\section*{The eikonal amplitude for a cut-off Coulomb potential}

\subsection*{1. Premises and conventions}

Two distinguishable, spinless particles with charges $Z_1e_0$ and $Z_2e_0$ scatter elastically; $e_0$ is the elementary charge. Their relative motion is non-relativistic, with reduced mass $\mu$, speed $v$, wave number $k=\mu v/\hbar$ and energy $E=\mu v^2/2$. The time dependence is $e^{-iEt/\hbar}$, the incident wave travels along $+z$, and the amplitude $f$ is defined by
\begin{equation}
\psi\;\longrightarrow\; e^{ikz}+f(\theta)\,\frac{e^{ikr}}{r}\qquad (r\to\infty),
\end{equation}
where $\theta$ is the centre-of-mass angle. The wave-vector transfer $\mathbf q=\mathbf k'-\mathbf k$ has length $q=2k\sin(\theta/2)$. The coupling constant and the Sommerfeld parameter are
\begin{equation}\label{eq:n}
g=\frac{Z_1Z_2e_0^2}{4\pi\varepsilon_0},\qquad n=\frac{g}{\hbar v},
\end{equation}
so that $n>0$ for repulsion.

We cut the Coulomb potential off at a radius $R$ and treat two ways of doing so together:
\begin{equation}\label{eq:V}
V(r)=\begin{cases} g\left(\dfrac1r-\dfrac{\lambda}{R}\right), & r<R,\\ 0, & r>R,\end{cases}
\qquad \lambda=0\ \text{or}\ 1 .
\end{equation}
For $\lambda=0$ this is the \emph{sharp cutoff}, at which $V$ jumps by $g/R$. For $\lambda=1$ it is the \emph{continuous cutoff}; by Gauss's law it describes a point charge surrounded by a thin neutralising shell of radius $R$. We shall find $f$ for $qR\to\infty$ at a fixed real $n$ of any size. Two further premises, (A) and (B) below, define the eikonal approximation.

\subsection*{2. From the wave equation to the eikonal integral}

Insert $\psi=e^{ikz}\varphi$ into the Schr\"odinger equation $(\nabla^2+k^2)\psi=(2\mu/\hbar^2)V\psi$. The terms in $k^2$ cancel and leave
\begin{equation}
2ik\,\frac{\partial\varphi}{\partial z}+\nabla^2\varphi=\frac{2\mu}{\hbar^2}\,V\varphi .
\end{equation}
\textbf{Premise (A):} the envelope $\varphi$ is treated as slowly varying, in the sense that $\nabla^2\varphi$ is dropped, and $\varphi\to1$ as $z\to-\infty$.

\paragraph{Stop and predict.} What remains is an equation of first order in $z$. Does the potential change the modulus of $\varphi$, its phase, or both?

\medskip
Write $\mathbf r=(\mathbf b,z)$, with $\mathbf b$ the impact parameter. The equation and its solution are
\begin{equation}\label{eq:transport}
i\hbar v\,\frac{\partial\varphi}{\partial z}=V\varphi,\qquad
\varphi=\exp\left[-\frac{i}{\hbar v}\int_{-\infty}^{z}V(\mathbf b,z')\,dz'\right].
\end{equation}
Since $V$ is real, the modulus stays equal to one and the phase changes. After the full passage $\varphi=e^{i\chi}$, with the eikonal phase
\begin{equation}\label{eq:chidef}
\chi(b)=-\frac{1}{\hbar v}\int_{-\infty}^{\infty}V(\mathbf b,z)\,dz .
\end{equation}

For a potential of finite range the Lippmann--Schwinger equation gives
\begin{equation}\label{eq:LS}
f=-\frac{\mu}{2\pi\hbar^2}\int e^{-i\mathbf k'\cdot\mathbf r}\,V\psi\,d^3r
=-\frac{\mu}{2\pi\hbar^2}\int e^{-i\mathbf q\cdot\mathbf r}\,V\varphi\,d^3r .
\end{equation}
The vector $\mathbf q$ makes an angle $\theta/2$ with the plane perpendicular to $z$.

\textbf{Premise (B):} the angle is small, and $\mathbf q$ is replaced by the vector of the same length turned into that plane. The two vectors differ by a vector of length $2q\sin(\theta/4)$. Within $r<R$ the replacement therefore changes the phase $\mathbf q\cdot\mathbf r$ by at most
\begin{equation}\label{eq:delta}
\delta=2qR\sin\frac{\theta}{4}\simeq\frac{(qR)^2}{2kR}\qquad(\theta\ll1),
\end{equation}
and we require $\delta\ll1$.

\paragraph{Stop and predict.} The exponential in \eqref{eq:LS} no longer depends on $z$. Can you do the $z$ integral without knowing $V$?

\medskip
By \eqref{eq:transport}, $V\varphi$ is a derivative with respect to $z$, and its integral is $i\hbar v\,(e^{i\chi}-1)$. The azimuthal integral of $e^{-i\mathbf q\cdot\mathbf b}$ is $2\pi J_0(qb)$, where $J_\nu$ denotes the Bessel function of the first kind. With $\mu v/\hbar=k$ we obtain
\begin{equation}\label{eq:eik}
f=-ik\int_0^\infty b\,J_0(qb)\left[e^{i\chi(b)}-1\right]db .
\end{equation}

\subsection*{3. The phase of the cut-off potential}

Introduce the dimensionless quantities
\begin{equation}
x=\frac bR,\qquad w=\sqrt{1-x^2},\qquad Q=qR .
\end{equation}
A line with $b>R$ misses the potential, so $\chi=0$ there. A line with $b<R$ lies inside it for $|z|<Rw$.

\paragraph{Stop and predict.} For $b\ll R$, will $\chi$ approach a limit as $R$ grows at fixed $b$?

\medskip
An antiderivative of $(b^2+z^2)^{-1/2}$ is $\ln\bigl(z+\sqrt{b^2+z^2}\bigr)$, so \eqref{eq:V} and \eqref{eq:chidef} give
\begin{equation}\label{eq:chi}
\chi=-2n\int_0^{Rw}\left(\frac{1}{\sqrt{b^2+z^2}}-\frac\lambda R\right)dz
=2n\left[\ln\frac{x}{1+w}+\lambda w\right].
\end{equation}
This vanishes at $x=1$. For small $x$ we have $w=1+O(x^2)$, and hence
\begin{equation}\label{eq:chismall}
\chi=2n\ln\frac{b}{2R_\lambda}+O\!\left(\frac{b^2}{R^2}\right),\qquad R_\lambda=R\,e^{-\lambda}.
\end{equation}
For the sharp cutoff the leading term is $2n\ln(b/2R)$. The phase has no limit as $R\to\infty$, but its divergent part, $-2n\ln R$, does not depend on $b$.

\subsection*{4. Extracting the Rutherford factor}

\paragraph{Stop and predict.} May we put the logarithm \eqref{eq:chismall} into \eqref{eq:eik} and integrate to infinity?

\medskip
We may not: $bJ_0(qb)$ oscillates with an envelope growing as $b^{1/2}$, and the integral would diverge. We keep the full phase \eqref{eq:chi}, for which the integral ends at $x=1$, and integrate by parts with
\begin{equation}
xJ_0(Qx)=\frac1Q\,\frac{d}{dx}\bigl[xJ_1(Qx)\bigr].
\end{equation}
The boundary term vanishes at $x=0$ because $e^{i\chi}-1$ is bounded, and at $x=1$ because $\chi=0$. Thus
\begin{equation}
f=-\frac{kR^2}{Q}\int_0^1 J_1(Qx)\,x\,\frac{d\chi}{dx}\,e^{i\chi}\,dx .
\end{equation}
Differentiating \eqref{eq:chi} with $dw/dx=-x/w$ gives
\begin{equation}
x\,\frac{d\chi}{dx}=2n\,\frac{1-\lambda x^2}{w}.
\end{equation}
Since $R^2/Q=Q/q^2$, the amplitude becomes
\begin{equation}\label{eq:I}
f=-\frac{2nk}{q^2}\,I,\qquad
I=Q\int_0^1J_1(Qx)\,W(x)\,dx,\qquad
W=\frac{1-\lambda x^2}{w}\,e^{i\chi}.
\end{equation}
No approximation has been added to \eqref{eq:eik}. The task is now to find $I$ for large $Q$.

\subsection*{5. The limit of large $qR$}

\paragraph{Stop and predict.} The factor $J_1(Qx)$ oscillates rapidly. At which points does $W$ fail to be smooth, so that a contribution can survive?

\medskip
There are two candidates. At the centre, $x\to0$, equation \eqref{eq:chismall} shows that $W$ behaves as $Cx^{2in}$, with $C=2^{-2in}e^{2in\lambda}$. At the edge, $x\to1$, it behaves as $(1-\lambda)/w$ plus a bounded part. We separate both behaviours by defining a remainder $\rho$ through
\begin{equation}\label{eq:split}
W(x)=Cx^{2in}+(1-\lambda)\left(\frac1w-1\right)+\rho(x),
\end{equation}
and call the three resulting parts of $I$, in this order, $I_{\rm c}$, $I_{\rm e}$ and $I_\rho$. We shall use the standard relations
\begin{equation}\label{eq:bessel}
J_1(t)=-J_0'(t),\qquad |J_0(t)|\le\sqrt{\frac{2}{\pi t}}\quad(t>0).
\end{equation}

\subsubsection*{The centre}

The substitution $t=Qx$ gives
\begin{equation}
I_{\rm c}=C\,Q^{-2in}\int_0^Q t^{2in}J_1(t)\,dt .
\end{equation}
Weber's integral states that
\begin{equation}
\int_0^\infty t^{s}J_\nu(t)\,dt=2^{s}\,
\frac{\Gamma\bigl(\tfrac12(\nu+1+s)\bigr)}{\Gamma\bigl(\tfrac12(\nu+1-s)\bigr)},
\qquad -\nu-1<\operatorname{Re}s<\tfrac12 .
\end{equation}
Our values $\nu=1$ and $s=2in$ meet the condition for every real $n$, and the integral equals $2^{2in}\,\Gamma(1+in)/\Gamma(1-in)$. The tail that must be subtracted from it is, after an integration by parts,
\begin{equation}
\int_Q^\infty t^{2in}J_1(t)\,dt=Q^{2in}J_0(Q)+2in\int_Q^\infty t^{2in-1}J_0(t)\,dt .
\end{equation}
Both terms are $O(Q^{-1/2})$ by \eqref{eq:bessel}. The factor $2^{2in}$ cancels against the $2^{-2in}$ in $C$, and $e^{2in\lambda}Q^{-2in}=(qR_\lambda)^{-2in}$. Therefore
\begin{equation}\label{eq:Ic}
I_{\rm c}=\frac{\Gamma(1+in)}{\Gamma(1-in)}\,e^{-2in\ln(qR_\lambda)}+O(Q^{-1/2}).
\end{equation}

\subsubsection*{The edge}

\paragraph{Stop and predict.} The edge lies far away when $Q$ is large. Does $I_{\rm e}$ tend to zero?

\medskip
Use the power series of $J_1$ and Wallis's integral:
\begin{equation}
J_1(Qx)=\sum_{m=0}^\infty\frac{(-1)^m\,(Qx/2)^{2m+1}}{m!\,(m+1)!},\qquad
\int_0^1\frac{x^{2m+1}}{w}\,dx=\frac{4^m\,(m!)^2}{(2m+1)!}.
\end{equation}
The series converges uniformly on $0\le x\le1$ and $1/w$ is integrable, so we may integrate term by term:
\begin{equation}
Q\int_0^1\frac{J_1(Qx)}{w}\,dx=\sum_{m=0}^\infty\frac{(-1)^m\,Q^{2m+2}}{(2m+2)!}=1-\cos Q .
\end{equation}
From \eqref{eq:bessel} we also have $Q\int_0^1J_1(Qx)\,dx=1-J_0(Q)$. Subtraction gives
\begin{equation}\label{eq:Ie}
I_{\rm e}=(1-\lambda)\bigl[J_0(Q)-\cos Q\bigr]=-(1-\lambda)\cos Q+O(Q^{-1/2}).
\end{equation}
For the sharp cutoff this term does not decay: it oscillates with an amplitude equal to the modulus of the central term. For the continuous cutoff it is absent.

\subsubsection*{The remainder}

Near $x=0$, $W$ is $Cx^{2in}$ times a smooth function of $x^2$ that equals one at the origin, and $1/w-1=O(x^2)$. Hence $\rho=O(x^2)$ and $\rho'=O(x)$ there. Near $x=1$ we express $W$ through $w$, using
\begin{equation}
1-\lambda x^2=1-\lambda+\lambda w^2,\qquad
\chi=n\ln\frac{1-w}{1+w}+2n\lambda w .
\end{equation}
The phase is smooth in $w$ and vanishes at $w=0$, so $W-(1-\lambda)/w$ is smooth in $w$. By \eqref{eq:split}, $\rho$ is then bounded and $\rho'=O(1/w)$. It follows that $|\rho'|/\sqrt x$ is integrable over $0<x<1$. Integration by parts and \eqref{eq:bessel} now yield
\begin{equation}\label{eq:Irho}
I_\rho=-J_0(Q)\,\rho(1)+\int_0^1J_0(Qx)\,\rho'(x)\,dx=O(Q^{-1/2}).
\end{equation}

\subsection*{6. The amplitude}

Adding \eqref{eq:Ic}, \eqref{eq:Ie} and \eqref{eq:Irho} in \eqref{eq:I} gives
\begin{equation}\label{eq:result}
f=f_{\rm c}+\frac{2nk}{q^2}\Bigl[(1-\lambda)\cos qR+O\bigl((qR)^{-1/2}\bigr)\Bigr],
\end{equation}
where the central amplitude is
\begin{equation}\label{eq:fc}
\boxed{\;f_{\rm c}=-\frac{2nk}{q^2}\,\frac{\Gamma(1+in)}{\Gamma(1-in)}\,
\exp\bigl[-2in\ln(qR_\lambda)\bigr]\;}
\end{equation}
For the sharp cutoff, $R_\lambda=R$, and $f_{\rm c}$ is accompanied by the edge wave from the jump in $V$. For the continuous cutoff, $R_\lambda=R/e$, and $f_{\rm c}$ is the whole leading term.

No expansion in $n$ was made, although the constant in the error term depends on $n$. The result rests on premises (A) and (B) and on the limit of large $qR$ at fixed $n$. By \eqref{eq:delta}, large $qR$ and small $\delta$ hold together in the window
\begin{equation}
1\ll qR\ll\sqrt{2kR}.
\end{equation}

\paragraph{Stop and predict.} What is $|f_{\rm c}|^2$, and what happens to $f_{\rm c}$ if $R$ is doubled?

\medskip
For real $n$ the two gamma functions are complex conjugates, so their ratio is $e^{2i\sigma_0}$ with $\sigma_0=\arg\Gamma(1+in)$. The remaining exponential also has modulus one, and doubling $R$ multiplies it by $e^{-2in\ln2}$. With $\hbar kv=2E$ we find
\begin{equation}\label{eq:Ruth}
|f_{\rm c}|^2=\frac{4n^2k^2}{q^4}=\left[\frac{g}{4E\sin^2(\theta/2)}\right]^2 ,
\end{equation}
which is the Rutherford cross section, for either sign and any size of $n$.

To compare phases, take the known Coulomb amplitude that follows from solving the Schr\"odinger equation for the uncut potential $g/r$ in parabolic coordinates. With the outgoing wave written as $f_{\rm C}\,e^{i(kr-n\ln2kr)}/r$, it is
\begin{equation}
f_{\rm C}=-\frac{n}{2k\sin^2(\theta/2)}\,
\exp\bigl[2i\sigma_0-in\ln\sin^2(\theta/2)\bigr].
\end{equation}
Substituting $\sin(\theta/2)=q/2k$ and dividing into \eqref{eq:fc} gives
\begin{equation}
f_{\rm C}=-\frac{2nk}{q^2}\,e^{2i\sigma_0}\,e^{-2in\ln(q/2k)},\qquad
\frac{f_{\rm c}}{f_{\rm C}}=e^{-2in\ln(2kR_\lambda)} .
\end{equation}
The ratio is a phase factor independent of angle. The central amplitude thus reproduces both the modulus of the Coulomb amplitude and the $q$-dependence of its phase, for every real $n$.

\paragraph{Stop and predict.} For the sharp cutoff, does averaging the cross section over the rapid oscillation remove the edge wave?

\medskip
For $\lambda=0$, equation \eqref{eq:result} gives
\begin{equation}
|I|^2=1-2\cos Q\,\cos(2\sigma_0-2n\ln Q)+\cos^2Q+O(Q^{-1/2}).
\end{equation}
Over an interval of length $2\pi$ in $Q$, the phase $2n\ln Q$ changes by about $4\pi n/Q$, which tends to zero. The cross term therefore averages to zero, while $\cos^2Q$ averages to $1/2$. The mean cross section tends to $3/2$ of the Rutherford value. With the continuous cutoff, $|I|^2\to1$ without any averaging.

\subsection*{7. Numerical illustration: protons on aluminium}

A proton ($Z_1=1$) of laboratory energy $E_{\rm lab}=1$~MeV meets an aluminium nucleus at rest, with $Z_2=13$ and mass $M=26.98$~amu. We model the screening by the neutralising shell, $\lambda=1$, with an assumed radius $R=0.2$~\AA. Every value that depends on $R$ belongs to this model. The centre-of-mass angle is $\theta=0.006$~rad.

With $m_p$ the proton mass, $v=\sqrt{2E_{\rm lab}/m_p}$ is $0.0462$ of the speed of light. The reduced mass $\mu=m_pM/(m_p+M)$ gives $E=0.964$~MeV. Equations \eqref{eq:n} and \eqref{eq:delta} then yield
\begin{equation}
n=2.05,\qquad kR=4233,\qquad Q=25.4,\qquad \delta=0.076\ \text{rad}.
\end{equation}
The Sommerfeld parameter exceeds one, and the phase altered by premise (B) is below a tenth of a radian.

\paragraph{Stop and predict.} Which of the next quantities need the assumed radius: the modulus of $f_{\rm c}$, its phase, or the correction at finite $Q$?

\medskip
The modulus does not, since \eqref{eq:Ruth} contains no $R$:
\begin{equation}
|f_{\rm c}|=0.539\ \text{nm},\qquad |f_{\rm c}|^2=0.291\ \text{nm}^2/\text{sr}.
\end{equation}
The phase and the correction both do. With $\sigma_0=0.169$~rad, equation \eqref{eq:fc} reads $f_{\rm c}=-|f_{\rm c}|\,e^{i\Phi}$, where
\begin{equation}
\Phi=2\sigma_0+2n-2n\ln Q=-8.84\ \text{rad},\qquad
\cos\Phi=-0.836,\qquad \sin\Phi=-0.549.
\end{equation}
To evaluate \eqref{eq:I} at the actual value of $Q$, put $x=\sin u$, so that $w=\cos u$ and $x/(1+w)=\tan(u/2)$:
\begin{equation}
I=Q\int_0^{\pi/2}J_1(Q\sin u)\,\cos^2u\;
\exp\Bigl\{2in\bigl[\ln\tan(u/2)+\cos u\bigr]\Bigr\}\,du .
\end{equation}
Numerical quadrature gives
\begin{equation}
\operatorname{Re}I=-0.835,\qquad \operatorname{Im}I=-0.520,\qquad
\bigl|I-e^{i\Phi}\bigr|=0.028.
\end{equation}
The eikonal amplitude of the model thus differs from the limiting form \eqref{eq:fc} by less than a tenth of $|f_{\rm c}|$. Its cross section is $0.282$~nm$^2$/sr, or $0.969$ times the Rutherford value.

The cross section approaches the Rutherford value as $Q$ grows if the cutoff is continuous, whereas for the sharp cutoff the edge wave keeps it oscillating strongly. Both curves show the ratio $|I|^2$ of the eikonal to the Rutherford cross section, found by quadrature of \eqref{eq:I} at fixed $n=2.05$. The vertical line marks $Q=25.4$, the value in our example.

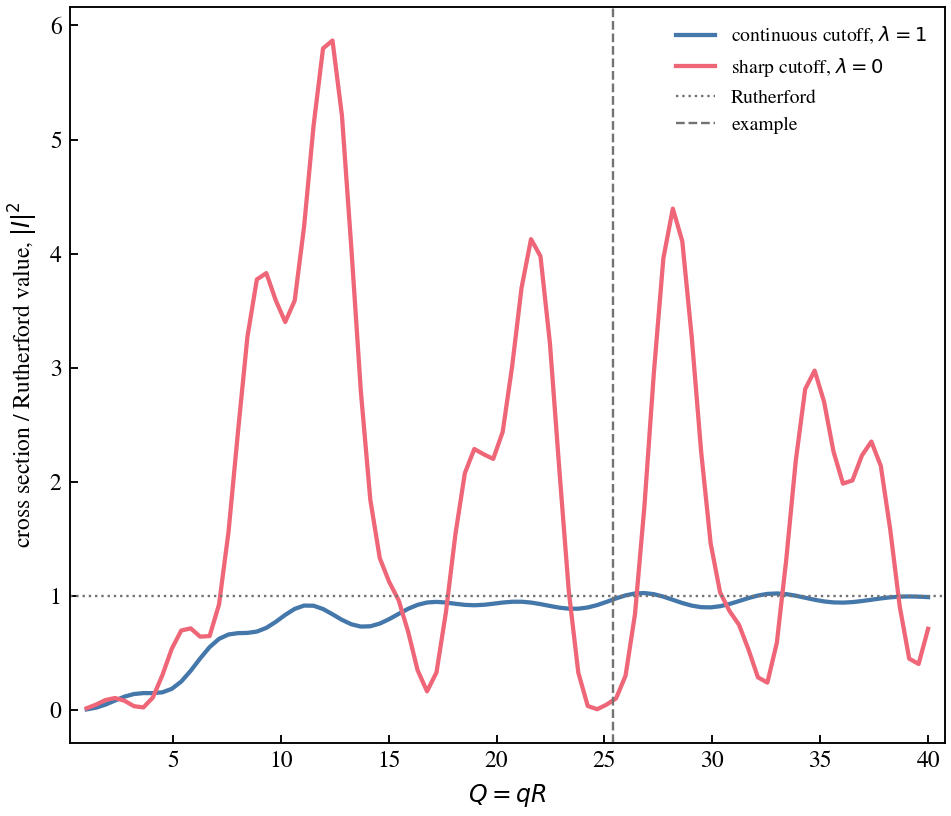

